# Density scaling of deformation-potential pairing in dilute metals

Under the premises listed below, a metal with carrier density $n$ shared among $g_v$ equivalent valleys has the phonon-mediated coupling constant

$$
\lambda=N(0)\left[\frac{D^2}{\rho v_s^2}+(g_v-1)\frac{D_x^2}{\rho\,\omega_x^2}\right],\qquad
N(0)=\frac{mk_F}{2\pi^2\hbar^2},\qquad
k_F=\left(\frac{3\pi^2n}{g_v}\right)^{1/3}. \tag{1}
$$

The first term comes from acoustic phonons with frequencies up to $\omega_c=2v_sk_F$. The second comes from phonons that move a carrier to another valley. Both carry the factor $N(0)\propto m\,(n/g_v)^{1/3}$. This page derives (1) from two oscillators and a $g_v\times g_v$ matrix, compares it with the Eliashberg definition of $\lambda$, and evaluates it for a model of In-doped SnTe.

## Premises and conventions

1. **Bands.** The carriers, electrons or holes, occupy $g_v$ isotropic, parabolic, spin-degenerate valleys of mass $m$. Wave vectors $\mathbf k$ are measured from the valley centre. Each centre is equivalent to its own negative, so a Cooper pair $(\mathbf k\uparrow,-\mathbf k\downarrow)$ lies within one valley. The shortest distance between centres is $Q>2k_F$.
2. **Acoustic phonons.** The lattice is an isotropic elastic continuum of mass density $\rho$ and volume $\Omega$, with longitudinal frequencies $v_sq$. A displacement field $\mathbf u$ shifts the energy of a carrier by $D\,\nabla\cdot\mathbf u$, with the same deformation potential $D$ in every valley. Transverse waves have zero divergence and drop out.
3. **Intervalley phonons.** Each pair of valleys is connected by one dispersionless branch of frequency $\omega_x$ and mass density $\rho$. A wave of amplitude $u$ has the matrix element $D_xu$ between the two valleys. The constant $D_x$, an energy per length, is the same for all pairs and independent of $\mathbf k$.
4. **Energy scales.** The energies $k_BT$, $\hbar\omega_c$ and $\hbar\omega_x$ are small compared with $E_F=\hbar^2k_F^2/2m$, so initial and final states are placed on the Fermi spheres.
5. **Coulomb interaction.** The constant $\lambda$ is the phonon part of the interaction and excludes the direct repulsion. Equation (1) takes $D$ and $D_x$ as unscreened; screening is added in a separate section.

One valley and one spin direction hold $k^3/6\pi^2$ states per volume below the wave number $k$. Setting $n=2g_vk_F^3/6\pi^2$ gives the $k_F$ of (1). Differentiating $k^3/6\pi^2$ with respect to the energy $\hbar^2k^2/2m$ gives $N(0)$, which is therefore the density of states **per volume, per spin and per valley**. The total density of states is $2g_vN(0)$.

## Two oscillators and two carriers

Keep the longitudinal waves of a single wave number $q$ along $z$:

$$
u_z=\sqrt2\,(X\sin qz-Y\cos qz),\qquad
\nabla\cdot\mathbf u=\sqrt2\,q\,(X\cos qz+Y\sin qz).
$$

The volume average of $u_z^2$ is $X^2+Y^2$, so $X$ and $Y$ are oscillators of mass $\rho\Omega$ and spring constant $\kappa=\rho\Omega v_s^2q^2$. To find the static interaction, hold two carriers at $z_1$ and $z_2$. The Hamiltonian is

$$
H=\frac{P_X^2+P_Y^2}{2\rho\Omega}+\frac\kappa2\,(X^2+Y^2)+\sqrt2\,Dq\,(\sigma_cX+\sigma_sY), \tag{2}
$$

with $\sigma_c=\cos qz_1+\cos qz_2$ and $\sigma_s=\sin qz_1+\sin qz_2$.

Completing the squares moves the equilibrium to $X=-\sqrt2Dq\,\sigma_c/\kappa$ and $Y=-\sqrt2Dq\,\sigma_s/\kappa$ and leaves the frequencies unchanged. Every level is therefore shifted by the same amount, at any strength of the coupling:

$$
\Delta E=-\frac{D^2q^2}{\kappa}\,(\sigma_c^2+\sigma_s^2)
=-\frac{2V_0}{\Omega}\left[1+\cos q(z_1-z_2)\right],\qquad
V_0=\frac{D^2}{\rho v_s^2}. \tag{3}
$$

The constant term is the sum of two self-energies, $-V_0/\Omega$ for each carrier. The cosine term is their interaction. A pair potential $\Omega^{-1}\sum_{\mathbf q}U_q\,e^{i\mathbf q\cdot\mathbf r}$ receives the contribution $(2U_q/\Omega)\cos qz$ from the two wave vectors $\pm\mathbf q$, and comparison with (3) gives $U_q=-V_0$.

The wave number has cancelled because the squared force and the spring constant both grow as $q^2$. The static attraction is the same for every momentum transfer, and so it does not depend on the size of the Fermi sphere.

Two properties of the wave entered this result: its stiffness per volume, $\rho\omega_{\rm ph}^2$, and its matrix element per unit amplitude, of magnitude $|M|=Dq$. The two members of a Cooper pair are time-reversed partners and have complex-conjugate matrix elements. For any branch the static attraction is thus $|M|^2/\rho\omega_{\rm ph}^2$, and for the intervalley branch it is

$$
V_x=\frac{D_x^2}{\rho\,\omega_x^2}. \tag{4}
$$

### The cutoff

Let the force on the oscillators in (2) vary as $\cos\omega t$. The driven amplitude is the static one multiplied by $v_s^2q^2/(v_s^2q^2-\omega^2)$, so the attraction becomes

$$
V(q,\omega)=V_0\,\frac{v_s^2q^2}{v_s^2q^2-\omega^2}.
$$

It is attractive for $|\omega|<v_sq$ and repulsive above. Two points on one Fermi sphere that subtend the angle $\theta$ are separated by $q=2k_F\sin(\theta/2)\le2k_F$. The highest acoustic frequency that takes part is therefore

$$
\omega_c=2v_sk_F\propto(n/g_v)^{1/3}. \tag{5}
$$

With the Fermi velocity $v_F=\hbar k_F/m$, the ratio in premise 4 is $\hbar\omega_c/E_F=4v_s/v_F$. It grows as $n^{-1/3}$ on dilution, and $\hbar\omega_x/E_F$ grows as $n^{-2/3}$. Premise 4 thus sets a lower limit on the density.

## One basis function per valley

Let $\phi_i(\hat{\mathbf k})$ be a gap function on the Fermi sphere of valley $i$. The static attraction acts on it through the Fermi-surface operator of the linearised BCS gap equation,

$$
(K\phi)_i(\hat{\mathbf k})=N(0)\sum_j\int\frac{d^2\hat k'}{4\pi}\,
V_{ij}(\hat{\mathbf k},\hat{\mathbf k}')\,\phi_j(\hat{\mathbf k}'). \tag{6}
$$

We define $\lambda$ as the largest eigenvalue of $K$. By (3) and (4), $V_{ij}=V_0$ for $i=j$ and $V_{ij}=V_x$ otherwise, whatever the directions.

Any gap function is the sum of a constant on each sphere and a remainder with zero mean on each sphere. The operator $K$ maps the remainder to zero and maps constants to constants. One constant basis function per valley therefore yields every nonzero eigenvalue without truncation error.

Write $\lambda_0=N(0)V_0$ and $\lambda_x=N(0)V_x$. The smallest case that contains both processes has two valleys:

$$
K=\begin{pmatrix}\lambda_0&\lambda_x\\ \lambda_x&\lambda_0\end{pmatrix}.
$$

The eigenvector $(1,1)$ has the eigenvalue $\lambda_0+\lambda_x$, and $(1,-1)$ has $\lambda_0-\lambda_x$.

For $g_v$ valleys, $K=(\lambda_0-\lambda_x)\,\mathbb 1+\lambda_xJ$, where $J$ is the matrix with all entries equal to 1. The matrix $J$ multiplies the uniform vector by $g_v$ and annihilates every vector whose entries sum to zero. The eigenvalues of $K$ are

$$
\lambda=\lambda_0+(g_v-1)\lambda_x\quad\text{(once)},\qquad
\lambda_-=\lambda_0-\lambda_x\quad(g_v-1\ \text{times}). \tag{7}
$$

Since $\lambda_x>0$, the largest eigenvalue belongs to the state with the same gap in all valleys, and it is the $\lambda$ of (1). The factor $g_v-1$ counts the other valleys into which a pair can scatter.

### When more valleys help

At fixed $n$, $m$, $V_0$ and $V_x$, adding valleys shrinks each sphere but opens more channels. With $r=V_x/V_0$,

$$
\frac{\lambda(g_v)}{\lambda(1)}=g_v^{-1/3}\left[1+(g_v-1)\,r\right]. \tag{8}
$$

For $r=0$ the coupling falls as $g_v^{-1/3}$. For $r=1$ it rises as $g_v^{2/3}$, in proportion to the total density of states. A metal with $g_v>1$ has the larger coupling when $r$ exceeds

$$
r_*=\frac{g_v^{1/3}-1}{g_v-1}.
$$

## Comparison with the Eliashberg definition

Eliashberg theory starts from all the phonon modes. The squared zero-point amplitude of a mode is $\hbar/2\rho\Omega\omega_{\rm ph}$, and the squared electron–phonon vertex is $|M|^2$ times this. For equivalent valleys the spectral function and the coupling constant are

$$
\alpha^2F(\omega)=N(0)\sum_j\left\langle\frac{|M|^2}{2\rho\,\omega_{\rm ph}}\,\delta(\omega-\omega_{\rm ph})\right\rangle_{ij},\qquad
\lambda=2\int_0^\infty\frac{\alpha^2F(\omega)}{\omega}\,d\omega. \tag{9}
$$

The brackets average over initial states on sphere $i$ and final states on sphere $j$.

Within one valley, $q=2k_F\sin(\theta/2)$ turns the angular weight $\tfrac12\sin\theta\,d\theta$ into $q\,dq/2k_F^2$. The acoustic part of the spectral function is then

$$
N(0)\int_0^{2k_F}\frac{q\,dq}{2k_F^2}\,\frac{D^2q}{2\rho v_s}\,\delta(\omega-v_sq)
=\frac{N(0)D^2\,\omega^2}{4\rho v_s^4k_F^2}
$$

for $\omega<\omega_c$, and zero above. The intervalley branch adds a sharp line. With the step function $\Theta$,

$$
\alpha^2F(\omega)=\lambda_0\,\frac{\omega^2}{\omega_c^2}\,\Theta(\omega_c-\omega)
+\tfrac12(g_v-1)\,\lambda_x\,\omega_x\,\delta(\omega-\omega_x). \tag{10}
$$

Inserting (10) in (9) gives $\lambda_0+(g_v-1)\lambda_x$, the eigenvalue found in (7). The two agree because (9) is the Fermi-surface average of the row integral of $K$. In this model that integral has the same value at every point of the surface, and so it equals the eigenvalue of the uniform state.

The spectral function also shows how the coupling is distributed in frequency. Acoustic modes below $\omega$ contribute $\lambda_0\,\omega^2/\omega_c^2$, so half of $\lambda_0$ comes from frequencies above $\omega_c/\sqrt2$. Define $\ln\omega_{\log}$ as the mean of $\ln\omega$ with the weight $2\alpha^2F/\lambda\omega$. Using $\int_0^12x\ln x\,dx=-\tfrac12$,

$$
\omega_{\log}=\left(\omega_c\,e^{-1/2}\right)^{f}\omega_x^{\,1-f},\qquad f=\frac{\lambda_0}{\lambda}. \tag{11}
$$

The fraction $f$ is independent of density, so $\omega_{\log}\propto n^{f/3}$.

## Screening

We now let the carriers screen the phonon potentials, with three further premises. The induced density has the Thomas–Fermi form $\delta n=-2g_vN(0)\,U$ at every wave vector, where $U$ is the total potential energy of a carrier. The background has a dielectric constant $\epsilon_b$ independent of wave vector and frequency. The values of $v_s$ and $\omega_x$ are held fixed.

In SI units, Poisson's equation for a bare perturbation $U_{\rm bare}$ reads $U=U_{\rm bare}+e^2\delta n/\epsilon_0\epsilon_bq^2$. Its solution is $U=U_{\rm bare}/\epsilon(q)$, with

$$
\epsilon(q)=1+\frac{q_{TF}^2}{q^2},\qquad q_{TF}^2=\frac{2g_vN(0)\,e^2}{\epsilon_0\epsilon_b}. \tag{12}
$$

The attraction contains the matrix element twice and is divided by $\epsilon(q)^2$.

**Within a valley.** The variable $w=q^2/4k_F^2$ is uniformly distributed between 0 and 1. The angular average replaces $\lambda_0$ by $\lambda_0S(y)$, where

$$
S(y)=\int_0^1\frac{w^2\,dw}{(w+y)^2}=1+\frac{y}{1+y}-2y\ln\!\left(1+\frac1y\right),\qquad
y=\frac{q_{TF}^2}{4k_F^2}=\frac{g_v}{\pi k_Fa_B}. \tag{13}
$$

Here $a_B=4\pi\epsilon_0\epsilon_b\hbar^2/me^2$ is the effective Bohr radius. For $y\to0$, $S\to1$ and the first term of (1) is recovered. For $y\gg1$, $S\to1/3y^2$ and

$$
\lambda_0S\to\frac{\pi^2V_0\,m\,a_B^2}{2\hbar^2}\,\frac{n}{g_v^3}.
$$

Since $y\propto n^{-1/3}$, the local density exponent is

$$
p=\frac{d\ln(\lambda_0S)}{d\ln n}=\frac13\left[1-\frac{yS'(y)}{S(y)}\right]. \tag{14}
$$

The quantity $-yS'$ is the integral in (13) with the extra factor $2y/(w+y)$, which lies between 0 and 2. Hence $p$ lies between $1/3$ and 1.

**Between valleys.** The momentum transfer is at least $Q-2k_F$. The factor $1/\epsilon(q)^2$ therefore lies between 1 and

$$
B=\left[1+\frac{q_{TF}^2}{(Q-2k_F)^2}\right]^{-2}. \tag{15}
$$

The intervalley term is weakly screened when $q_{TF}\ll Q-2k_F$. Because $q_{TF}^2\propto k_F$, dilution drives $B$ towards 1 while it drives $S$ towards 0.

By the Perron–Frobenius theorem, the largest eigenvalue of a positive kernel lies between its smallest and largest row integrals. The screened coupling thus obeys

$$
\lambda_0S+(g_v-1)\lambda_xB\;\le\;\lambda_{\rm scr}\;\le\;\lambda_0S+(g_v-1)\lambda_x. \tag{16}
$$

## Numbers for a model of In-doped SnTe

### Inputs

SnTe has the rock-salt structure, with a compiled lattice constant $a=$ 6.316 Å (Maiti 2022). Its compiled direct gap of 0.18 eV lies at the L point (Singh 2010), so we place the valleys at the four inequivalent L points,

$$
\frac\pi a(1,1,1),\quad\frac\pi a(1,-1,-1),\quad\frac\pi a(-1,1,-1),\quad\frac\pi a(-1,-1,1).
$$

Up to a reciprocal lattice vector, any two differ by $2\pi/a$ along a cube axis, which is an X point. Thus $g_v=4$ and $Q=2\pi/a=$ 9.95 nm$^{-1}$.

Four formula units per cubic cell, with atomic masses of 118.71 amu and 127.6 amu, give $\rho=$ 6.49 g/cm$^3$. The compiled elastic constants are $C_{11}=$ 109.3 GPa, $C_{12}=$ 2.1 GPa and $C_{44}=$ 9.69 GPa (Oses 2018). For the isotropic continuum we take their Voigt average, $\rho v_s^2=(3C_{11}+2C_{12}+4C_{44})/5=$ 74.2 GPa, which gives $v_s=$ 3.38 km/s. All compiled values are used as independent of temperature and doping.

The remaining parameters are assumed:

- the mass $m=$ 0.3 $m_e$;
- the deformation potential $D=$ 10 eV;
- the intervalley constant $D_x=$ 4 eV/Å;
- the intervalley phonon energy $\hbar\omega_x=$ 10 meV.

Indium enters through the given carrier density $n$ and changes no other parameter. The parabolic band is imposed at every density, including those where $E_F$ exceeds the gap. The couplings below belong to this model and not to the material. The constancy of $D_x$ is tested against the rock-salt symmetry in the last section.

### Without screening

Equations (3) and (4) give $V_0=$ 0.216 eV nm$^3$ and $V_x=$ 0.171 eV nm$^3$.

As a check on (3), take a periodic cube of side 10 nm, its longest wave, and both carriers at $z=0$. The closed form gives $\Delta E=-4V_0/\Omega=$ −0.864 meV. Diagonalising (2) in the lowest 30 levels of the $X$ oscillator, with $Y$ uncoupled at this position, gives −0.864 meV.

| $n$ (cm$^{-3}$) | 10²⁰ | 4 × 10²⁰ | 8 × 10²⁰ |
|---|---|---|---|
| $k_F$ (nm$^{-1}$) | 0.905 | 1.44 | 1.81 |
| $E_F$ (meV) | 104 | 262 | 416 |
| $N(0)$ (eV$^{-1}$ nm$^{-3}$) | 0.180 | 0.286 | 0.361 |
| $\hbar\omega_c$ (meV) | 4.02 | 6.39 | 8.05 |
| $\hbar\omega_{\log}$ (meV) | 6.59 | 7.55 | 8.09 |
| $\lambda_0$ | 0.0390 | 0.0619 | 0.0779 |
| $3\lambda_x$ | 0.0926 | 0.147 | 0.185 |
| $\lambda$ | 0.132 | 0.209 | 0.263 |

The eightfold rise in density across the table doubles both $\lambda$ and $\omega_c$. The phonon ratios of premise 4 are largest in the first column, where $\hbar\omega_c/E_F=$ 0.039 and $\hbar\omega_x/E_F=$ 0.096.

At the middle density the $4\times4$ matrix has the single eigenvalue 0.209 and the threefold eigenvalue 0.0129. The ratio $r=$ 0.792 exceeds $r_*=$ 0.196. By (8), four valleys give 2.13 times the coupling of a single valley at the same density.

### With screening

Take $\epsilon_b$ equal to the compiled high-frequency dielectric constant, 37 (Pishtshev 2010). Then $a_B=$ 6.53 nm, and (13) to (16) give:

| $n$ (cm$^{-3}$) | 10²⁰ | 4 × 10²⁰ | 8 × 10²⁰ |
|---|---|---|---|
| $y$ | 0.216 | 0.136 | 0.108 |
| intravalley factor $S$ | 0.431 | 0.543 | 0.595 |
| intravalley exponent $p$ | 0.523 | 0.476 | 0.457 |
| intervalley bound $B$ | 0.979 | 0.957 | 0.933 |
| $\lambda_{\rm scr}$, lower bound | 0.107 | 0.174 | 0.219 |
| $\lambda_{\rm scr}$, upper bound | 0.109 | 0.181 | 0.232 |

At all three densities screening removes more than a third of the intravalley term and less than a tenth of the intervalley term. A more polarisable background, with an assumed $\epsilon_b=$ 1000, gives $S=$ 0.952 and $p=$ 0.347 at the middle density, closer to the unscreened values 1 and $1/3$.

## A selection rule for the intervalley term

Premise 3 requires a nonzero matrix element between the valley centres. For L valleys in the ideal rock-salt structure, inversion about a cation site forbids it, as follows.

The atoms sit at $\mathbf R=(a/2)(l_1,l_2,l_3)$ with integer $l_i$. For an X-point wave vector $\mathbf Q$, the phase $e^{i\mathbf Q\cdot\mathbf R}=\pm1$ is the same at $\mathbf R$ and $-\mathbf R$. Inversion reverses the direction of a displacement, so every X phonon is odd.

Take the band edge at each L point to be one Kramers pair of definite parity. The four edges are related by rotations about the same site, which commute with inversion, so they share that parity. An odd perturbation has no matrix element between states of equal parity.

The expansion of the matrix element about the valley centres then has no constant term. Model its linear term by $|M|=D_1|\mathbf k-\mathbf k'|$, without screening. The mean of $|\mathbf k-\mathbf k'|^2$ over the final sphere is $2k_F^2$ for every $\mathbf k$. The uniform state therefore remains the leading eigenvector, and its eigenvalue is $\lambda_0+(g_v-1)\lambda_x'$ with

$$
\lambda_x'=N(0)\,\frac{2D_1^2k_F^2}{\rho\,\omega_x^2}=\frac{3mD_1^2}{\hbar^2\rho\,\omega_x^2}\,\frac{n}{g_v}. \tag{17}
$$

The counting factor $g_v-1$ survives, but the term is now linear in $n$. With an assumed $D_1=$ 10 eV, $3\lambda_x'$ rises from 0.00947 to 0.0758 between the lowest and highest densities of the tables. The total coupling rises from 0.0484 to 0.154, a mean density exponent of 0.56.

The $n^{1/3}$ law of (1) thus holds for each term whose static attraction is independent of $k_F$. For the acoustic term this is the limit $y\to0$. For the intervalley term the law holds when the transition is allowed between the valley centres, with constant $D_x$, and $q_{TF}\ll Q-2k_F$.

The coupling constant of the SnTe model is plotted against $n$ on logarithmic axes, with $g_v=4$ and the other parameters fixed at the values above. The unscreened $\lambda$ of (1) is a straight line of slope $1/3$, and screening with $\epsilon_b=$ 37 lowers it to the narrow range between the upper and lower bounds (16). With the selection rule and $D_1=$ 10 eV, the unscreened total $\lambda_0+3\lambda_x'$ is smaller throughout the range shown but rises more steeply, because its intervalley term (17) is linear in $n$.

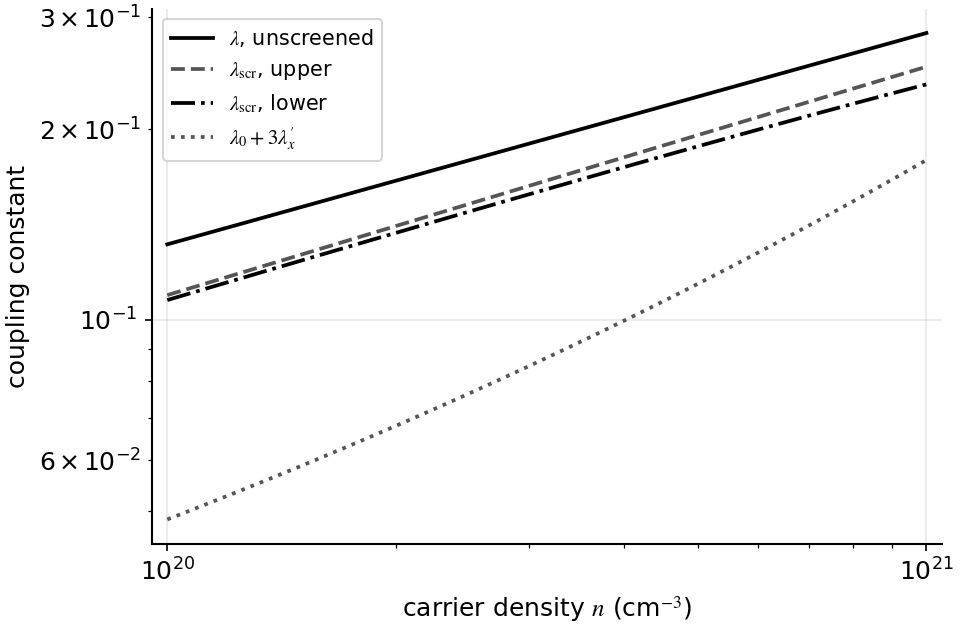

